\section*{How do I remove the triplet from a split $1s\,1s'$ determinant for H$^-$?}

\subsection*{Question}

I want to include H$^-$ in a model of a hydrogen process plasma, and I need an estimate of the energy that detaches one of its electrons. My Hamiltonian is nonrelativistic, with a fixed proton at the origin:
\begin{equation}
\hat H=\sum_{i=1}^{2}\left(-\frac{\hbar^2}{2m_e}\nabla_i^2-\frac{e^2}{4\pi\varepsilon_0 r_i}\right)+\frac{e^2}{4\pi\varepsilon_0 r_{12}} .
\label{ham}
\end{equation}
I put a spin-up electron in an inner orbital $a$ and a spin-down electron in an outer orbital $b$. Both are normalised $1s$ functions,
\begin{equation}
a(r)=\sqrt{\frac{\zeta_a^3}{\pi a_0^3}}\,e^{-\zeta_a r/a_0},\qquad
b(r)=\sqrt{\frac{\zeta_b^3}{\pi a_0^3}}\,e^{-\zeta_b r/a_0},
\label{orb}
\end{equation}
with assumed dimensionless exponents $\zeta_a=1.04$ and $\zeta_b=0.28$. Here $a_0$ is the Bohr radius, and $E_\mathrm{h}=e^2/(4\pi\varepsilon_0a_0)=27.2114$ eV is the hartree.

The single determinant $|a\alpha\; b\beta|$ has an energy $E_U$ above $-\frac12E_\mathrm{h}$, the ground level of a hydrogen atom with a fixed proton. So it shows no binding of the second electron. But this determinant is a mixture of singlet and triplet. I tried to remove the triplet with $2E_U-E_T$, where $E_T$ is the energy of the triplet made from the same $a$ and $b$, and got $-0.53952\,E_\mathrm{h}$.

\begin{enumerate}
\item What are $\langle\hat S^2\rangle$ and the triplet weight of my determinant?
\item What is the energy $E_S$ of its singlet part, and is $2E_U-E_T$ the right formula?
\item Does the singlet part show that H$^-$ is bound, and what does it say about the detachment energy?
\end{enumerate}

\subsection*{Answer}

The formula $2E_U-E_T$ gives singlet and triplet equal weights. Your orbitals overlap, so the weights differ, and the correct singlet energy is $-0.51330\,E_\mathrm{h}$. This is below $-\frac12E_\mathrm{h}$, so the singlet part does prove binding. The derivation comes first, then the numbers.

\subsubsection*{1. Split the determinant by spin}

Write $ab$ for $a(1)b(2)$ and $ba$ for $b(1)a(2)$, and use the same order of electrons for the spin functions. The normalised determinant is
\begin{equation}
\Phi=\frac{1}{\sqrt2}\left(ab\,\alpha\beta-ba\,\beta\alpha\right).
\label{det}
\end{equation}
The singlet and triplet spin functions with zero spin projection are
\begin{equation}
\chi_0=\frac{\alpha\beta-\beta\alpha}{\sqrt2},\qquad
\chi_1=\frac{\alpha\beta+\beta\alpha}{\sqrt2}.
\end{equation}
Hence $\alpha\beta=(\chi_1+\chi_0)/\sqrt2$ and $\beta\alpha=(\chi_1-\chi_0)/\sqrt2$. Substitution into (\ref{det}) gives
\begin{equation}
\Phi=\frac12(ab+ba)\,\chi_0+\frac12(ab-ba)\,\chi_1 .
\label{split}
\end{equation}

Let $s=\langle a|b\rangle$ be the overlap, which is real here. Since $\langle ab|ba\rangle=s^2$, the squared norm of $ab\pm ba$ is $2\pm2s^2$. The weights of the two parts are therefore
\begin{equation}
w_S=\frac{1+s^2}{2},\qquad w_T=\frac{1-s^2}{2}.
\label{weights}
\end{equation}
The operator $\hat S^2$ has eigenvalue $0$ for the singlet and $2\hbar^2$ for the triplet. With the dimensionless quantity $Q=\langle\hat S^2\rangle/\hbar^2$,
\begin{equation}
Q=2w_T=1-s^2,\qquad w_T=\frac Q2,\qquad w_S=1-\frac Q2 .
\label{q}
\end{equation}

\subsubsection*{2. Solve for the singlet energy}

The Hamiltonian (\ref{ham}) contains no spin operators, and $\chi_0$ and $\chi_1$ are orthogonal. The cross terms in $\langle\Phi|\hat H|\Phi\rangle$ vanish, which leaves a weighted mean:
\begin{equation}
E_U=\left(1-\frac Q2\right)E_S+\frac Q2\,E_T .
\label{mean}
\end{equation}
Solving for $E_S$ gives
\begin{equation}
E_S=\frac{2E_U-Q\,E_T}{2-Q}
=E_U+\frac{Q}{2-Q}\,(E_U-E_T).
\label{result}
\end{equation}

In this formula $E_T$ belongs to the spatial function $ab-ba$, made from the same two orbitals. The determinant $|a\alpha\;b\alpha|$, once normalised, has this same spatial function and hence the same energy. A triplet with reoptimised orbitals would have a different spatial function, and (\ref{mean}) would not follow for its energy. On the other hand, no step requires $a$ and $b$ to minimise $E_U$, so your chosen exponents are admissible.

Your formula is the case $Q=1$, which by (\ref{q}) means $s=0$. In the opposite limit, $s^2\to1$, the triplet weight goes to zero.

\subsubsection*{3. Reduce the energies to integrals}

Let $\hat h$ be the one-electron part of (\ref{ham}), with matrix elements $h_{aa}$, $h_{bb}$ and $h_{ab}$. Let $J$ be the Coulomb repulsion between the densities $a^2$ and $b^2$, and $K$ the repulsion of the product density $ab$, taken at one point, with itself. Then
\begin{equation}
A=\langle ab|\hat H|ab\rangle=h_{aa}+h_{bb}+J,\qquad
B=\langle ab|\hat H|ba\rangle=2s\,h_{ab}+K .
\label{AB}
\end{equation}
The two terms of (\ref{det}) have orthogonal spin functions, so $E_U=A$. For the triplet, the spatial function $ab-ba$ gives
\begin{equation}
E_T=\frac{A-B}{1-s^2}.
\label{trip}
\end{equation}

Now set $x=r/a_0$ and $\kappa=\zeta_a+\zeta_b$. The overlap is
\begin{equation}
s=4(\zeta_a\zeta_b)^{3/2}\int_0^\infty x^2e^{-\kappa x}\,dx
=\frac{8(\zeta_a\zeta_b)^{3/2}}{\kappa^3}.
\label{overlap}
\end{equation}
For the kinetic energy, integrate by parts to get $\frac12\int\nabla a\cdot\nabla b$ in units of $E_\mathrm{h}$, with lengths in $a_0$. Together with the nuclear attraction,
\begin{equation}
h_{ab}=4E_\mathrm{h}(\zeta_a\zeta_b)^{3/2}\int_0^\infty\left(\frac{\zeta_a\zeta_b}{2}x^2-x\right)e^{-\kappa x}\,dx
=\frac{sE_\mathrm{h}}{2}\left(\zeta_a\zeta_b-\kappa\right).
\label{hab}
\end{equation}
Setting the two exponents equal gives $h_{aa}=E_\mathrm{h}(\zeta_a^2/2-\zeta_a)$, and likewise for $h_{bb}$.

For $J$, first find the repulsion energy of an electron at $x$ with the spherical density $b^2$. The charge inside $x$ acts as if at the centre, and each outer shell contributes the inverse of its own radius:
\begin{equation}
V_b(x)=\frac{E_\mathrm{h}}{x}\left[1-(1+\zeta_bx)e^{-2\zeta_bx}\right].
\label{pot}
\end{equation}
Averaging this over $a^2$ gives
\begin{equation}
J=4\zeta_a^3\int_0^\infty x^2e^{-2\zeta_ax}V_b(x)\,dx
=E_\mathrm{h}\frac{\zeta_a\zeta_b(\zeta_a^2+3\zeta_a\zeta_b+\zeta_b^2)}{\kappa^3}.
\label{J}
\end{equation}
The product density $ab$ is $s$ times a normalised $1s$ density with exponent $\kappa/2$. Equation (\ref{J}) with both exponents equal to $\kappa/2$ gives $5\kappa E_\mathrm{h}/16$, so
\begin{equation}
K=\frac{5}{16}\,s^2\kappa E_\mathrm{h}.
\label{K}
\end{equation}

\subsubsection*{4. Put in the numbers}

\textbf{Spin.} From (\ref{overlap}) and (\ref{q}),
\begin{equation}
s=0.54658,\qquad
\langle\hat S^2\rangle=0.70125\,\hbar^2,\qquad
w_T=0.35062.
\end{equation}
The triplet part thus makes up 35.1\% of your determinant.

\textbf{Integrals.} The one-electron terms are
\begin{equation}
h_{aa}=-0.49920\,E_\mathrm{h},\qquad
h_{bb}=-0.24080\,E_\mathrm{h},\qquad
h_{ab}=-0.28116\,E_\mathrm{h},
\end{equation}
and the repulsion integrals are
\begin{equation}
J=0.25748\,E_\mathrm{h},\qquad
K=0.12324\,E_\mathrm{h}.
\end{equation}

\textbf{Determinant and triplet.} Equations (\ref{AB}) and (\ref{trip}) give
\begin{equation}
E_U=A=-0.48252\,E_\mathrm{h},\qquad
B=-0.18412\,E_\mathrm{h},\qquad
E_T=-0.42553\,E_\mathrm{h}.
\end{equation}

\textbf{Singlet.} Equation (\ref{result}) now gives
\begin{equation}
E_S=\frac{2(-0.48252\,E_\mathrm{h})-0.70125\,(-0.42553\,E_\mathrm{h})}{2-0.70125}
=-0.51330\,E_\mathrm{h}=-13.968\ \mathrm{eV}.
\end{equation}

As a check, compute the energy of $ab+ba$ directly, without using $E_U$ or $E_T$ as intermediate results:
\begin{equation}
E_S=\frac{A+B}{1+s^2}
=\frac{h_{aa}+h_{bb}+J+2s\,h_{ab}+K}{1+s^2}
=-0.51330\,E_\mathrm{h}.
\end{equation}
The two routes agree.

\subsubsection*{5. What this says about binding}

Detachment that leaves a ground-state hydrogen atom and an electron at rest far away ends at $-\frac12E_\mathrm{h}$. Your determinant lies above this level, but its singlet part lies below it:
\begin{equation}
E_S<-\frac12E_\mathrm{h}<E_U .
\end{equation}
There is no contradiction, because $E_U$ is the mean (\ref{mean}) and the triplet part raises it.

The normalised singlet part is itself an antisymmetric two-electron function. By the variational theorem, its energy cannot lie below the ground energy $E_0$ of (\ref{ham}), so $E_0\le E_S$. The detachment energy $D=-\frac12E_\mathrm{h}-E_0$ therefore satisfies
\begin{equation}
D\ge-\frac12E_\mathrm{h}-E_S
=0.01330\,E_\mathrm{h}=0.362\ \mathrm{eV}.
\end{equation}
This proves that H$^-$ is bound under the Hamiltonian (\ref{ham}). The inequality limits $D$ from below but sets no upper limit, so the bound is not by itself an estimate of the detachment energy.

Your value from $2E_U-E_T$ would put the detachment energy at 1.08 eV. The reason is visible in (\ref{result}): the shift $E_U-E_T=-0.05699\,E_\mathrm{h}$ has to be multiplied by $Q/(2-Q)=0.5399$, whereas your formula multiplies it by 1. The variational argument does not carry over to your value, because for your exponents the combination $2E_U-E_T$ is not the energy of the singlet function $ab+ba$.

Multiplying the shift $E_U-E_T$ by $Q/(2-Q)$, as (\ref{result}) requires, gives the curve for $E_S$ in the figure, where the energies are plotted against $\zeta_b$ with $\zeta_a=1.04$ held fixed. At your exponent $\zeta_b=0.28$, only the determinant lies above $-\frac12E_\mathrm{h}$. As $\zeta_b$ grows over the plotted range, $2E_U-E_T$ falls further and further below the correct singlet energy.

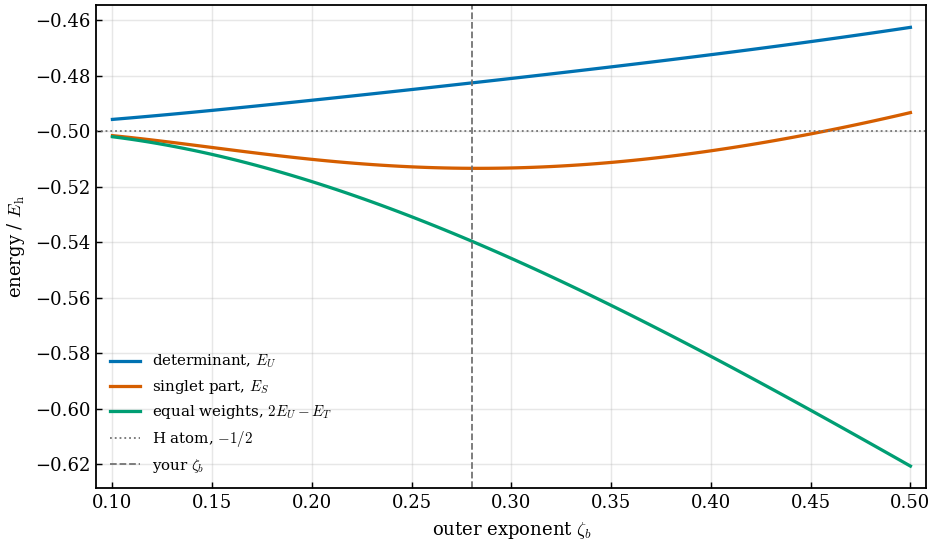

\textbf{Answers.}
\begin{enumerate}
\item $\langle\hat S^2\rangle=0.7012\,\hbar^2$, with triplet weight $0.3506$.
\item $E_S=-0.51330\,E_\mathrm{h}$ from (\ref{result}); $2E_U-E_T$ is not correct for your orbitals.
\item The singlet part proves binding, with a detachment energy of at least 0.362 eV.
\end{enumerate}